Dear colleague,

A spin–spin coupling computed from a restricted Hartree–Fock (RHF) wave function has a pole where that wave function becomes unstable towards spin polarisation, provided the unstable mode contributes to that coupling. I will derive the pole for a general closed shell, locate it for two orbitals, and show for the Hubbard dimer that full configuration interaction (full CI) with the same Hamiltonian has no such pole.

## 1. Premises

The nuclei are clamped, the electronic Hamiltonian $H_0$ is spin-free, and the unperturbed state is a singlet. I use SI units and measure spins in units of $\hbar$. Nucleus $n=1,2$ sits at $\mathbf R_n$ and carries a moment $\mathbf m_n=\hbar\gamma_n\mathbf I_n$, which enters the electronic energy $E$ as a classical parameter. The reduced coupling tensor is

$$\mathcal K_{\alpha\alpha'}=\left.\frac{\partial^2E}{\partial m_{1\alpha}\,\partial m_{2\alpha'}}\right|_{\mathbf m_1=\mathbf m_2=0}.\tag{1}$$

Let $\mathcal K$ be one third of its trace. The constant $\mathcal J$ that you quote in hertz is defined by the spin Hamiltonian $2\pi\hbar\mathcal J\,\mathbf I_1\cdot\mathbf I_2$, so $\mathcal J=\hbar\gamma_1\gamma_2\mathcal K/2\pi$. A positive $\mathcal K$ favours antiparallel moments.

I treat the part of the coupling carried by the electron spins and leave the interaction with orbital motion out of the Hamiltonian. Electron $k$ has the moment $-g_e\mu_B\mathbf s_k$ with $g_e>0$. With $\mathbf d=\mathbf r-\mathbf R_n$, the perturbation is

$$V=\sum_{n,\alpha,\nu}m_{n\alpha}\sum_k f_n^{\alpha\nu}(\mathbf r_k)\,s_{k\nu},\qquad f_n^{\alpha\nu}=\frac{\mu_0g_e\mu_B}{4\pi}\left[\frac{8\pi}{3}\delta_{\alpha\nu}\delta(\mathbf d)+\frac{3d_\alpha d_\nu-d^2\delta_{\alpha\nu}}{d^5}\right].\tag{2}$$

The first term is the Fermi contact (FC) interaction and the second the spin–dipole (SD) interaction. Each is a real function of position times a component of the spin, so each connects a singlet to triplets and has zero expectation value in the singlet.

Because $H_0$ and the singlet are invariant under spin rotations, the second-order energy is a scalar in spin space. Different components $\nu$ therefore do not mix, and all three respond alike. It suffices to treat

$$V=\sum_k f(\mathbf r_k)\,s_{kz},\qquad f=m_1f_1+m_2f_2,\tag{3}$$

and to restore the sum over $\nu$ at the end.

## 2. The energy of a spin-polarised determinant

Take real canonical RHF orbitals $\psi_p$ with energies $\varepsilon_p$. The labels $i,j$ denote doubly occupied orbitals and $a,b$ empty ones. Let $h_{pq}$ be the one-electron integrals and $(pq|rs)$ the repulsion between the distributions $\psi_p\psi_q$ and $\psi_r\psi_s$. A determinant with density matrices $P^\uparrow,P^\downarrow$ and their sum $P$ has the energy

$$\langle H_0\rangle=\sum_{pq}h_{pq}P_{qp}+\frac12\sum_{pqrs}(pq|rs)\Big[P_{qp}P_{sr}-\sum_\sigma P^\sigma_{qr}P^\sigma_{sp}\Big].\tag{4}$$

The perturbation (3) acts on the two spins with opposite signs, so I rotate their orbitals oppositely,

$$\psi_i\to\psi_i\pm\sum_a z_{ai}\psi_a,\qquad z=X+iY,\tag{5}$$

and orthonormalise. The upper sign is for spin up, and $X$ and $Y$ are real. Rotations that are equal for the two spins are even under interchange of the spins, whereas (3) and (5) are odd. They therefore couple neither to $V$ nor to $z$ in the second-order energy, and can be set to zero.

In first order, (5) changes the density matrices by $\delta P^\sigma_{ai}=\pm z_{ai}$ and $\delta P^\sigma_{ia}=\pm z_{ai}^*$. In second order it adds, for either spin,

$$\delta P^\sigma_{ab}=\sum_i z_{ai}z_{bi}^*,\qquad \delta P^\sigma_{ij}=-\sum_a z_{ai}^*z_{aj}.$$

Since (4) is quadratic in the density matrices, its change through second order in $z$ has three parts.

1. The part linear in $\delta P^\sigma$ is the trace of $\delta P^\sigma$ with the Fock matrix. That matrix is diagonal, so the first-order changes drop out and the second-order ones give $2\sum_{ai}(\varepsilon_a-\varepsilon_i)|z_{ai}|^2$.
2. The Coulomb part quadratic in $\delta P$ vanishes, because the first-order changes of the two spins cancel in the total density.
3. The exchange part is the same for both spins, and their sum is $-\sum_{aibj}\big[2(ab|ij)z_{ai}^*z_{bj}+(aj|bi)(z_{ai}z_{bj}+z_{ai}^*z_{bj}^*)\big]$.

These terms define the real symmetric triplet matrices, with my sign convention for $B$:

$$A_{ai,bj}=(\varepsilon_a-\varepsilon_i)\delta_{ab}\delta_{ij}-(ab|ij),\qquad B_{ai,bj}=-(aj|bi).\tag{6}$$

The perturbation contributes $\frac12\operatorname{tr}[f(P^\uparrow-P^\downarrow)]=2\sum_{ai}f_{ai}X_{ai}$. Collecting the elements $f_{ai}$ into a vector $\mathbf f$, I obtain through second order

$$E=E_{\rm RHF}+2X^{\mathsf T}(A+B)X+2Y^{\mathsf T}(A-B)Y+2\,\mathbf f^{\mathsf T}X.\tag{7}$$

## 3. The pole

I assume that $A-B$ is positive definite. Equation (7) then shows that the unperturbed RHF solution is a minimum against the rotations (5) when all eigenvalues of $A+B$ are positive, and a saddle point when one is negative. The passage of the lowest eigenvalue through zero is the triplet instability.

Making (7) stationary gives $Y=0$ and $4(A+B)X+2\mathbf f=0$. Where $A+B$ is invertible,

$$X=-\tfrac12(A+B)^{-1}\mathbf f,\qquad E-E_{\rm RHF}=-\tfrac12\,\mathbf f^{\mathsf T}(A+B)^{-1}\mathbf f.$$

Now insert $\mathbf f=m_1\mathbf f_1+m_2\mathbf f_2$. The cross term occurs twice, which cancels the factor $\frac12$ in the derivative (1). With the sum over spin components restored, and with $\Lambda_l$ and $\mathbf v_l$ the eigenvalues and orthonormal eigenvectors of $A+B$,

$$\mathcal K_{\alpha\alpha'}=-\sum_\nu(\mathbf f_1^{\alpha\nu})^{\mathsf T}(A+B)^{-1}\mathbf f_2^{\alpha'\nu}=-\sum_l\frac{\sum_\nu(\mathbf f_1^{\alpha\nu}\cdot\mathbf v_l)(\mathbf v_l\cdot\mathbf f_2^{\alpha'\nu})}{\Lambda_l}.\tag{8}$$

The matrix that decides stability is thus the matrix whose inverse gives the FC term, the SD term and their cross terms. If a parameter of $H_0$ drives a non-degenerate eigenvalue through zero, and its numerator in (8) does not vanish there, the coupling diverges and returns with the opposite sign.

## 4. The triplet frequency

Let $z$ depend on the time $\tau$. The time-dependent variational principle uses the Lagrangian $L=\operatorname{Re}\langle\Psi|i\hbar\partial_\tau|\Psi\rangle-E$. To second order, each spin contributes $-\hbar\operatorname{Im}(z^\dagger\dot z)$ to the first term, so

$$L=2\hbar\,(Y^{\mathsf T}\dot X-X^{\mathsf T}\dot Y)-E.$$

With (7) for $E$, the Euler–Lagrange equations are

$$\hbar\dot X=(A-B)Y,\qquad \hbar\dot Y=-(A+B)X-\tfrac12\mathbf f.\tag{9}$$

Setting $\mathbf f=0$ and eliminating $Y$ gives the triplet frequencies of time-dependent Hartree–Fock theory:

$$(A-B)(A+B)\,X=(\hbar\omega_T)^2X.\tag{10}$$

The product in (10) is similar to $(A-B)^{1/2}(A+B)(A-B)^{1/2}$. By Sylvester's law of inertia, this matrix has as many zero and negative eigenvalues as $A+B$. A triplet frequency therefore reaches zero at the pole of (8) and is imaginary beyond it.

## 5. Two electrons in two orbitals

Describe H$_2$ by an occupied orbital $g$ and an empty orbital $u$, even and odd under inversion. Write $J_{pq}=(pp|qq)$ and $K_{gu}=(gu|gu)$. The orbital energies are $\varepsilon_g=h_{gg}+J_{gg}$ and $\varepsilon_u=h_{uu}+2J_{gu}-K_{gu}$, and the matrices (6) reduce to numbers:

$$A\pm B=\varepsilon_u-\varepsilon_g-J_{gu}\mp K_{gu}.\tag{11}$$

The contact operator is isotropic and has the matrix element $C\,g(\mathbf R_n)u(\mathbf R_n)$, with $C=\frac23\mu_0g_e\mu_B$. By parity this element has opposite signs at the two nuclei, so (8) gives

$$\mathcal K^{\rm FC}=\frac{C^2\,g(\mathbf R_1)^2\,u(\mathbf R_1)^2}{\varepsilon_u-\varepsilon_g-J_{gu}-K_{gu}}.\tag{12}$$

The SD term has the same denominator. To see what happens where it vanishes, take a finite rotation, with orbitals $g\cos\theta\pm u\sin\theta$ for the two spins. Let $|pq\rangle$ be the determinant with the up electron in $p$ and the down electron in $q$. The rotated state is

$$|\theta\rangle=\cos^2\theta\,|gg\rangle-\sin^2\theta\,|uu\rangle+\sin\theta\cos\theta\,\big(|ug\rangle-|gu\rangle\big).\tag{13}$$

The first two determinants have the energies $2h_{gg}+J_{gg}$ and $2h_{uu}+J_{uu}$ and are coupled by $K_{gu}$. The last bracket is a triplet of squared norm 2 and energy $h_{gg}+h_{uu}+J_{gu}-K_{gu}$. Adding the contributions and using $\cos^2\theta=1-\sin^2\theta$ gives

$$E(\theta)=E_{\rm RHF}+2(A+B)\sin^2\theta+G\sin^4\theta,\qquad G=J_{gg}+J_{uu}-2J_{gu}+4K_{gu}.\tag{14}$$

Here $G$ is positive, being the self-repulsion of $g^2-u^2$ plus four times that of $gu$. For $A+B>0$ the minimum is at $\theta=0$. As $A+B$ turns negative, two unrestricted Hartree–Fock (UHF) minima split off at $\sin^2\theta=-(A+B)/G$. This branching is the Coulson–Fischer point, and it coincides with the pole of (12). There $A-B=2K_{gu}>0$, so $(\hbar\omega_T)^2=(A-B)(A+B)$ vanishes through its second factor.

## 6. The Hubbard dimer in mean field

Put two electrons in two orthonormal site orbitals $\phi_1,\phi_2$, with hopping $t>0$ and on-site repulsion $U\ge0$:

$$H_0=-t\sum_\sigma\big(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\big)+U\sum_{j=1,2}n_{j\uparrow}n_{j\downarrow}.\tag{15}$$

I keep the contact term of (2), and assume that each site orbital has the density $\rho$ at its own nucleus and vanishes at the other. With $\lambda=C\rho$, site spins $S_{jz}$ and both moments along $z$,

$$V=\lambda(m_1S_{1z}+m_2S_{2z})=\tfrac12\lambda(m_1+m_2)S_z+\xi D,\tag{16}$$

where $D=S_{1z}-S_{2z}$ and $\xi=\frac12\lambda(m_1-m_2)$. The total spin component $S_z$ is conserved and is zero in the states considered, so the first term drops out. Since $\partial\xi/\partial m_1=-\partial\xi/\partial m_2=\lambda/2$, equation (1) becomes

$$\mathcal K=\frac{\lambda^2}{4}\chi,\qquad \chi=-\left.\frac{\partial^2E}{\partial\xi^2}\right|_{\xi=0}.\tag{17}$$

The orbitals are $g,u=(\phi_1\pm\phi_2)/\sqrt2$, with $h_{gg}=-t$ and $h_{uu}=t$. Each of $J_{gg}$, $J_{uu}$, $J_{gu}$ and $K_{gu}$ receives $U/4$ from each site and equals $U/2$. Hence $\varepsilon_u-\varepsilon_g=2t$, $A+B=2t-U$ and $A-B=2t$. The contact matrix elements are $\pm\lambda/2$, so (8) and (10) give

$$\mathcal K_{\rm RHF}=\frac{\lambda^2}{4(2t-U)},\qquad(\hbar\omega_T)^2=2t\,(2t-U).\tag{18}$$

The Coulson–Fischer point is at $U=2t$. The energy $E_{\rm RHF}=-2t+U/2$ passes through it smoothly, while the coupling diverges.

**At the pole.** In the state (13) the up electron occupies sites 1 and 2 with probabilities $\frac12(1\pm\sin2\theta)$, and the down electron has them reversed. Thus $\langle D\rangle=\sin2\theta$, and

$$E(\theta)=-2t\cos2\theta+\tfrac12U\cos^22\theta+\xi\sin2\theta.\tag{19}$$

At $U=2t$ the quadratic term in $\theta$ is absent, and the leading terms are $-t+4t\theta^4+2\xi\theta$. Their minimum lies at $(2\theta)^3=-\xi/t$, so that $E\simeq-t-\frac34t\,|\xi/t|^{4/3}$ as $\xi\to0$. The energy stays finite, but the second derivative that defines the coupling does not exist.

**Beyond the pole.** For $U>2t$ the unperturbed minima of (19) lie at $\cos2\theta=2t/U$. Follow one of them, keeping the moments along its spin axis. The curvature there is $8t\cos2\theta-4U\cos4\theta=4(U^2-4t^2)/U$, and the slope of $\langle D\rangle$ is $2\cos2\theta=4t/U$. Minimising over a small displacement of $\theta$ gives $\chi$ as the squared slope divided by the curvature. The longitudinal coupling on this branch is therefore

$$\mathcal K_{\rm UHF}=\frac{\lambda^2t^2}{U(U^2-4t^2)}.\tag{20}$$

It behaves as $\lambda^2/[8(U-2t)]$ when $U$ approaches $2t$ from above. Letting the spin symmetry break restores the positive sign and leaves the divergence in place.

**Gap and transition strength.** For $U<2t$, drive (9) with $\xi\propto\cos\omega\tau$. Here $f_{ug}=\xi$ and $\langle D\rangle=2X$ in first order, so

$$\chi(\omega)=-\frac{\langle D\rangle}{\xi}=\frac{A-B}{(\hbar\omega_T)^2-(\hbar\omega)^2}.$$

In time-dependent perturbation theory, a state at the excitation energy $\hbar\omega_T$ with transition element $D_{T0}$ contributes the same denominator with the numerator $2\hbar\omega_T|D_{T0}|^2$. Equating the numerators gives

$$|D_{T0}|^2=\frac{A-B}{2\hbar\omega_T}=\frac12\sqrt{\frac{2t}{2t-U}}.\tag{21}$$

The static response $2|D_{T0}|^2/\hbar\omega_T$ thus takes one factor $(2t-U)^{-1/2}$ from the closing gap and another from the growing strength. The eigenvalues of $D$ are $0$ and $\pm1$, so any two normalised states obey $|D_{T0}|^2\le1$. Equation (21) breaks this bound for $3t/2<U<2t$, where the RHF solution is still stable.

## 7. The Hubbard dimer in full CI

The space with $S_z=0$ has four states. With site labels in the determinants, they are the covalent singlet $|S\rangle=(|12\rangle+|21\rangle)/\sqrt2$, the triplet $|T\rangle=(|12\rangle-|21\rangle)/\sqrt2$, and the ionic singlets $|I_\pm\rangle=(|11\rangle\pm|22\rangle)/\sqrt2$.

Hopping takes each of $|12\rangle$ and $|21\rangle$ to $-t(|11\rangle+|22\rangle)$. It therefore connects $|S\rangle$ with $|I_+\rangle$ and annihilates $|T\rangle$. The operator $D$ interchanges $|S\rangle$ and $|T\rangle$ and annihilates the ionic states. The state $|I_-\rangle$ decouples at the energy $U$, and in the basis $S,I_+,T$ there remains

$$H_0+\xi D=\begin{pmatrix}0&-2t&\xi\\-2t&U&0\\ \xi&0&0\end{pmatrix}.\tag{22}$$

At $\xi=0$ the triplet has zero energy. Write the ground state as $\cos\eta\,|S\rangle+\sin\eta\,|I_+\rangle$ and its energy as $-\Delta$, so that $\Delta$ is the singlet–triplet gap. The secular equation is $\Delta(\Delta+U)=4t^2$, and the first row of (22) gives $\tan\eta=\Delta/2t$. With $W=\sqrt{U^2+16t^2}$,

$$\Delta=\frac{W-U}{2}=\frac{8t^2}{W+U},\qquad\cos^2\eta=\frac{4t^2}{4t^2+\Delta^2}=\frac{W+U}{2W}.\tag{23}$$

The operator $D$ takes the ground state to $\cos\eta\,|T\rangle$. Second-order perturbation theory then has a single term, $-\xi^2\cos^2\eta/\Delta$, so $\chi=2\cos^2\eta/\Delta$. Equation (17) gives

$$\mathcal K_{\rm FCI}=\frac{\lambda^2\cos^2\eta}{2\Delta}=\frac{\lambda^2(W+U)^2}{32\,t^2\,W}.\tag{24}$$

Since $W>U$, the gap is positive at every finite $U$, and the strength $\cos^2\eta$ is below 1. The full CI coupling is therefore finite, positive and smooth for all finite $U\ge0$. Equations (18) and (24) come from the same Hamiltonian and the same two orbitals, so the pole is a product of the single-determinant approximation.

You can see the constraint responsible in (13). The full CI ground state combines $|gg\rangle$ and $|uu\rangle$, which equal $(|I_+\rangle\pm|S\rangle)/\sqrt2$, in a freely adjustable ratio and remains a singlet. The determinant (13) cannot mix $|uu\rangle$ into $|gg\rangle$ without also acquiring a triplet component. At $U=2t$ the energy gained from the first admixture cancels the cost of the second in order $\theta^2$, and the restoring force against $D$ disappears.

## 8. Numerical illustration

Put $x=U/t$ and $r=\sqrt{x^2+16}$, and divide by the coupling at $U=0$, which is $\mathcal K_0=\lambda^2/8t$ in both RHF and full CI:

$$\frac{\mathcal K_{\rm RHF}}{\mathcal K_0}=\frac{2}{2-x},\qquad\frac{\mathcal K_{\rm UHF}}{\mathcal K_0}=\frac{8}{x(x^2-4)},\qquad\frac{\mathcal K_{\rm FCI}}{\mathcal K_0}=\frac{(r+x)^2}{4r}.\tag{25}$$

For small $x$ the RHF ratio is $1+x/2+x^2/4+\dots$ and the full CI ratio is $1+x/2+3x^2/32+\dots$, so they agree through first order in $U$. At $x=2$ the full CI ratio is $1+3/\sqrt5$, and for large $x$ it grows as $x$.

How do the three couplings part company as the repulsion grows? The figure shows the reciprocals $\mathcal K_0/\mathcal K$ of the ratios (25) against $U/t$, so that a pole appears as a zero. The RHF line crosses zero at $U=2t$, and the UHF curve follows it down to that point and then turns back to positive values, while the full CI curve starts with the same slope but stays above zero throughout.

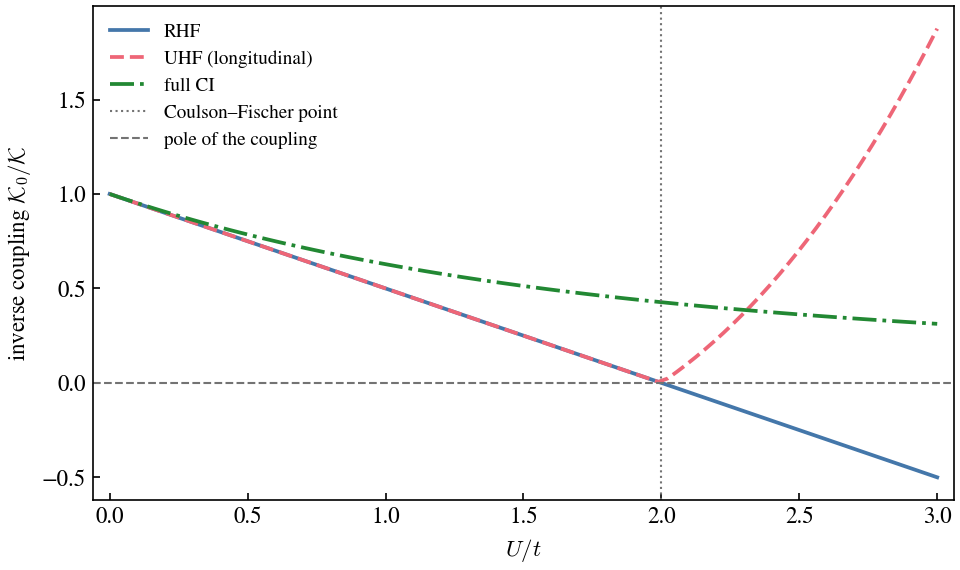

To put this on your scale, I take as assumed model parameters $t$ = 4 eV, $\rho$ = 2 Å$^{-3}$ and $\gamma_1=\gamma_2$ = 2.5 × 10⁸ s$^{-1}$ T$^{-1}$. They give $\lambda$ = 31.1 T and a coupling at $U=0$ of 198 Hz. All entries below belong to this model. The RHF entries for $U/t>2$ refer to the saddle point, and the UHF entries to the longitudinal coupling (20).

| $U/t$ | $(\hbar\omega_T/t)^2$ | $\Delta/t$ | $\mathcal J_{\rm RHF}$ (Hz) | $\mathcal J_{\rm UHF}$ (Hz) | $\mathcal J_{\rm FCI}$ (Hz) |
|---|---|---|---|---|---|
| 0 | 4 | 2 | 198 | as RHF | 198 |
| 1 | 2 | 1.56 | 396 | as RHF | 315 |
| 1.9 | 0.200 | 1.26 | 3960 | as RHF | 448 |
| 1.99 | 0.0200 | 1.24 | 3.96 × 10⁴ | as RHF | 462 |
| 2 | 0 | 1.24 | pole | pole | 464 |
| 2.1 | −0.200 | 1.21 | −3960 | 1840 | 480 |
| 3 | −2 | 1 | −396 | 106 | 634 |

At $U/t$ = 1.9 the RHF solution is stable, yet its coupling is already 8.85 times the full CI value. Between there and $U/t$ = 2.1 it passes through infinity and changes sign, while the full CI coupling rises by 7.2 percent. At the Coulson–Fischer point itself, where the mean-field triplet frequency is zero, the dimer has a singlet–triplet gap of 4.94 eV and a coupling of 464 Hz.